Thickness of the travelling liquid layer in explosive crystallisation

Consider an explosive front that runs sideways through an amorphous film and carries a thin liquid layer with it. At the leading edge the amorphous solid melts. At the trailing edge the liquid crystallises and releases the heat that keeps the melting going. This page derives the thickness of the layer in two ways, lists what each derivation assumes, and works through a model of a flash-lamp-annealed silicon film.

1. Setting and conventions

The film lies along x and the front moves towards +x at constant speed v. The temperature is uniform through the film thickness, so the problem is one-dimensional. Distance is measured from the crystallising interface:

ξ = x − vt.

The three regions, from back to front, are

ξ < 0: crystal
0 < ξ < d: liquid
ξ > d: amorphous solid

The interface at ξ = 0 is at temperature Tc and the interface at ξ = d is at Ta, with Tc > Ta. Far ahead, the film is at the temperature T₀ to which the lamp has brought it.

All heats and heat capacities are per unit volume:

L: heat released when liquid at Tc becomes crystal at Tc
La: heat absorbed when amorphous solid at Ta becomes liquid at Ta
cl, ca: heat capacities of liquid and amorphous solid
k: thermal conductivity of the liquid
D = k/cl: thermal diffusivity of the liquid

A heat flow q is positive when heat moves towards +x.

"Lossless" means that no heat crosses the film faces and that no lamp light is absorbed in the region considered while the front passes. The lamp therefore enters through T₀. The three phases have equal density, so the material is at rest in the x frame.

The result is

d = −(D/v) ln[1 − cl(Tc − Ta)/L].   (1)

The ratio in the bracket is used often below and gets its own symbol:

s = cl(Tc − Ta)/L.

It is the share of the released heat that goes into warming the liquid from Ta to Tc.

2. Route A: solve the steady heat equation

Step A1. Move with the front.

In the liquid, heat conduction obeys

cl ∂T/∂t = k ∂²T/∂x².

A steady front has T(x, t) = f(ξ). Then ∂T/∂t = −v f′ and ∂²T/∂x² = f″, which gives

D f″ = −v f′.   (2)

Its first integral is

f′(ξ) = f′(0⁺) exp(−vξ/D),   (3)

where 0⁺ denotes the liquid side of the crystallising interface.

Step A2. Find the heat flow into the crystal.

Equation (2) also holds in the crystal, with the crystal's own diffusivity Dcr in place of D. There f′ is a constant times exp(−vξ/Dcr). This factor grows without bound as ξ → −∞, and so does the temperature that follows from it. A bounded temperature requires the constant to be zero. The crystal is therefore at Tc throughout, and no heat flows into it.

Step A3. Balance the heat at the crystallising interface.

In a time dt, a volume v dt per unit area crystallises and releases the heat Lv dt. None of it goes backwards, by step A2. All of it leaves through the liquid:

−k f′(0⁺) = vL.   (4)

Step A4. Integrate across the liquid.

Equations (3) and (4) give

f′(ξ) = −(vL/k) exp(−vξ/D).

Integrate from 0, where f = Tc. The prefactor becomes (vL/k)(D/v) = LD/k = L/cl, so

f(ξ) = Tc − (L/cl)[1 − exp(−vξ/D)].   (5)

Step A5. Set the temperature at the melting interface.

The layer ends where f(d) = Ta. Equation (5) then reads

cl(Tc − Ta)/L = 1 − exp(−vd/D).   (6)

Solving for d gives equation (1).

The heat flow in the liquid follows from the same profile:

q(ξ) = −k f′(ξ) = vL exp(−vξ/D).   (7)

It falls towards the melting interface, because part of the heat stays behind to warm the liquid. By equation (6), the flow that arrives at ξ = d is vL(1 − s).

3. Route B: add up the heat released in the past

This route solves no boundary-value problem. It treats the crystallising interface as a moving plane source of heat and the melting interface as a moving plane sink, and adds up the temperature changes left by all earlier releases.

Step B1. Use one medium for the whole film.

Replace both solids by a stand-in medium with the liquid's constants k and cl. The temperature in the liquid is unchanged if each interface keeps its temperature and exchanges the same heat with the liquid as before.

On the amorphous side, the heated zone ahead of the front keeps its shape. The heat that enters it therefore equals the heat needed to warm fresh film from T₀ to Ta at the rate v. With melting included, the real solid draws from the liquid

v[La + ca(Ta − T₀)].

A stand-in medium with a sink of strength S per unit volume draws

v[S + cl(Ta − T₀)].

The two agree if

S = La + (ca − cl)(Ta − T₀).   (8)

On the crystal side, a uniform temperature Tc satisfies the heat equation for any crystal constants and exchanges no heat with the liquid. Step B4 shows that the stand-in field is uniform there too, so the replacement is consistent on both sides.

Step B2. Write the effect of one release.

Let a heat Q per unit area be released at time t′ in the plane x′ of an infinite medium. At a later time t = t′ + τ it has raised the temperature at x by

ΔT = (Q/cl) exp[−(x − x′)²/(4Dτ)] / √(4πDτ).   (9)

This is the standard heat kernel. Its integral over x, multiplied by cl, returns Q.

Step B3. Add all releases of the crystallising interface.

At time t′ the interface is at x′ = vt′ and releases Q = Lv dt′. The observer at time t sits at x = vt + ξ, so x − x′ = ξ + vτ. The sum over all past releases is

θ(ξ) = (Lv/cl) ∫₀^∞ exp[−(ξ + vτ)²/(4Dτ)] / √(4πDτ) dτ.   (10)

Expand the exponent:

(ξ + vτ)²/(4Dτ) = ξ²/(4Dτ) + vξ/(2D) + v²τ/(4D).

With a = ξ²/(4D) and b = v²/(4D), the integral needed is

J = ∫₀^∞ τ^(−1/2) exp(−a/τ − bτ) dτ.

Substitute τ = u² and complete the square:

J = 2 exp(−2√(ab)) K, with K = ∫₀^∞ exp[−(√b u − √a/u)²] du.

For a > 0, the substitution u → √(a/b)/u leaves the exponential unchanged and gives

√b K = ∫₀^∞ exp[−(√b u − √a/u)²] (√a/u²) du.

Add √b K in its original form. With w = √b u − √a/u, the combination (√b + √a/u²) du is dw, and w runs from −∞ to ∞. Hence

2√b K = ∫ exp(−w²) dw = √π.

For a = 0 the integral K is a half Gaussian with the same value. In both cases

J = √(π/b) exp(−2√(ab)).   (11)

Here √(π/b) = 2√(πD)/v and 2√(ab) = v|ξ|/(2D). Division by √(4πD) leaves the factor 1/v, and equation (10) becomes

θ(ξ) = (L/cl) exp[−v(ξ + |ξ|)/(2D)].   (12)

Step B4. Read off the two sides.

Behind the source, ξ + |ξ| = 0 and the rise is uniform:

θ = L/cl for ξ ≤ 0.

Ahead of the source it decays:

θ = (L/cl) exp(−vξ/D) for ξ ≥ 0.

The sink at ξ = d contributes the same function with L replaced by −S and ξ replaced by ξ − d. The whole liquid lies behind the sink, so the sink lowers its temperature uniformly by S/cl. The crystal side lies behind both planes and is uniform, as step B1 requires.

Step B5. Subtract the two interface temperatures.

In the liquid the total is

T(ξ) = T₀ + (L/cl) exp(−vξ/D) − S/cl.   (13)

At the two interfaces this gives

Tc = T₀ + (L − S)/cl,
Ta = T₀ + [L exp(−vd/D) − S]/cl.

In the difference, T₀ and S cancel:

Tc − Ta = (L/cl)[1 − exp(−vd/D)].

Solving for d gives equation (1) again.

4. What each route assumes

Both routes assume

• a steady, flat front in a long film, with one-dimensional heat flow
• no heat exchange through the film faces and no light absorbed during the passage
• equal densities of the three phases
• Fourier's law, with constant k and cl in the liquid
• sharp interfaces at fixed temperatures Tc and Ta
• all heat of crystallisation released at ξ = 0, with no other reaction in the liquid

Route A further assumes

• a bounded temperature far behind the front, which removes the heat flow into the crystal
• constant thermal properties in the crystal, used to solve its heat equation

Route A needs no property of the amorphous solid to reach equation (1).

Route B further assumes

• a front that has been running long enough for the sum over past releases to extend to τ → ∞
• a medium that was at T₀ before any heat was released
• a constant ca between T₀ and Ta, used in the sink strength (8)

The routes share the physics of conduction and energy conservation. They differ in method: route A fixes the constants of a differential equation by conditions at the boundaries, and route B integrates a time-dependent kernel over the history of the front.

Neither route predicts v. The speed is an input, and a theory of the interface kinetics would have to supply it.

5. What fixes Tc

The interface temperature Tc in equation (1) is tied to the temperature of the film ahead. Insert the sink strength (8) into Tc = T₀ + (L − S)/cl and rearrange:

L = cl(Tc − Ta) + La + ca(Ta − T₀).   (14)

Each unit volume of film that crystallises pays for three things: warming the liquid, melting the amorphous solid, and warming that solid from T₀ to Ta. Solved for Tc,

Tc = Ta + [L − La − ca(Ta − T₀)]/cl.   (15)

With equation (14), the bracket in equation (1) becomes [La + ca(Ta − T₀)]/L, and the thickness takes a second form:

d = (D/v) ln{L/[La + ca(Ta − T₀)]}.   (16)

For La > 0 and Ta > T₀ the denominator is positive, so s < 1 and the logarithm in equation (1) is defined. The condition Tc > Ta requires the denominator to be smaller than L. A film ahead of the front that is too cold violates this condition, and the steady lossless front with a liquid layer then has no solution.

6. Worked model: a slow lateral front

The model film stands for a flash-lamp-annealed silicon film. Its thermal parameters are assumed round values, so the results below belong to the model.

Given conditions:

front speed v = 4 m/s
film temperature ahead of the front T₀ = 1150 K

Assumed parameters:

k = 50 W/(m K)
cl = 2.5 × 10⁶ J/(m³ K)
ca = 2 × 10⁶ J/(m³ K)
L = 4 × 10⁹ J/m³
La = 3 × 10⁹ J/m³
Ta = 1450 K

First, the diffusivity is D = k/cl = 2.00 × 10⁻⁵ m²/s, and the thermal length is D/v = 5000 nm.

Second, equation (15) gives the temperature of the crystallising interface, Tc = 1610 K.

Third, the share of heat that warms the liquid is s = 0.100.

Equation (1) then gives

d = 527 nm.

A fixed point of the film stays liquid for the time d/v = 132 ns.

The profile (5) and the heat flow (7) give these values across the layer:

ξ = 0: T = 1610.0 K, q/(vL) = 1
ξ = d/2: T = 1527.9 K, q/(vL) = 0.949
ξ = d: T = 1450.0 K, q/(vL) = 0.900

The temperature in the middle is below the mean of the two interface temperatures, 1530.0 K. The profile is steeper near the crystallising interface, where the heat flow is larger.

7. Checks to make when using the formula

Small s. Expanding the logarithm gives

d = (D/v)(s + s²/2 + …).

The first term is

d₁ = Ds/v = k(Tc − Ta)/(vL).   (17)

This is the thickness for a straight temperature profile that carries the full heat flow vL. In the model film d₁ = 500 nm, which is 5.09 percent below the value from equation (1).

How closely does d₁ follow equation (1) as the film ahead of the front gets hotter? The plot shows both thicknesses against T₀ for the model film, with v = 4 m/s and the assumed parameters held fixed. Both start from zero at T₀ = 950 K, where Tc = Ta, and d₁ falls further below d as T₀ rises.

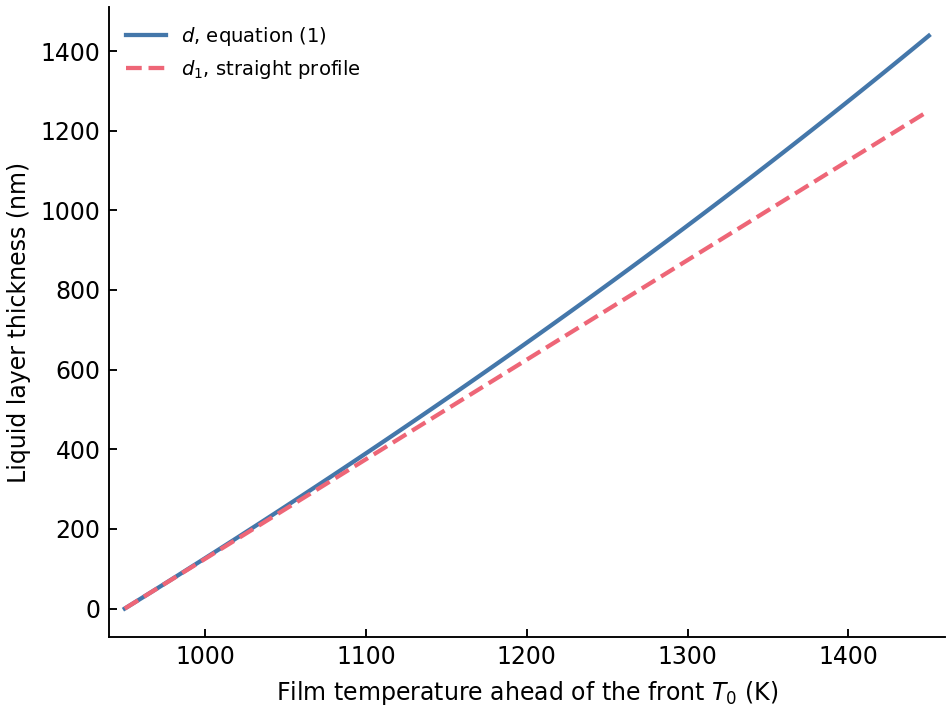

Sign of the speed. Writing ξ = x + vt by mistake turns equation (2) into D f″ = +v f′. The same interface conditions then lead to (D/v) ln(1 + s), which is 477 nm in the model film. The mistake shows in the heat flow, which would grow towards the melting interface although the liquid in between is being warmed.

Speed. At fixed Tc and Ta and fixed liquid properties, equation (1) makes the product vd a constant. A front at half the speed then carries a liquid layer twice as thick.

Units. L and cl must both be per unit volume, as equation (4) and D = k/cl require. Their ratio L/cl is a temperature, 1600 K in the model film.

8. Exercise

A second lamp setting leaves the film ahead of the front hotter by 25 K. The front speed is again 4 m/s, and the assumed parameters are those of section 6. Find the new Tc and the new thickness.

Solution. By equation (15), Tc rises by ca/cl times the rise in T₀, which is 20 K here. The new interface temperature is Tc = 1630 K. Equation (1) gives

d = 597 nm,

an increase of 13.3 percent. Equation (16) shows the reason: hotter film needs less heat to reach Ta, so a smaller heat flow at the melting interface is enough. By equation (7), the flow falls to this smaller value at a greater distance from the crystallising interface.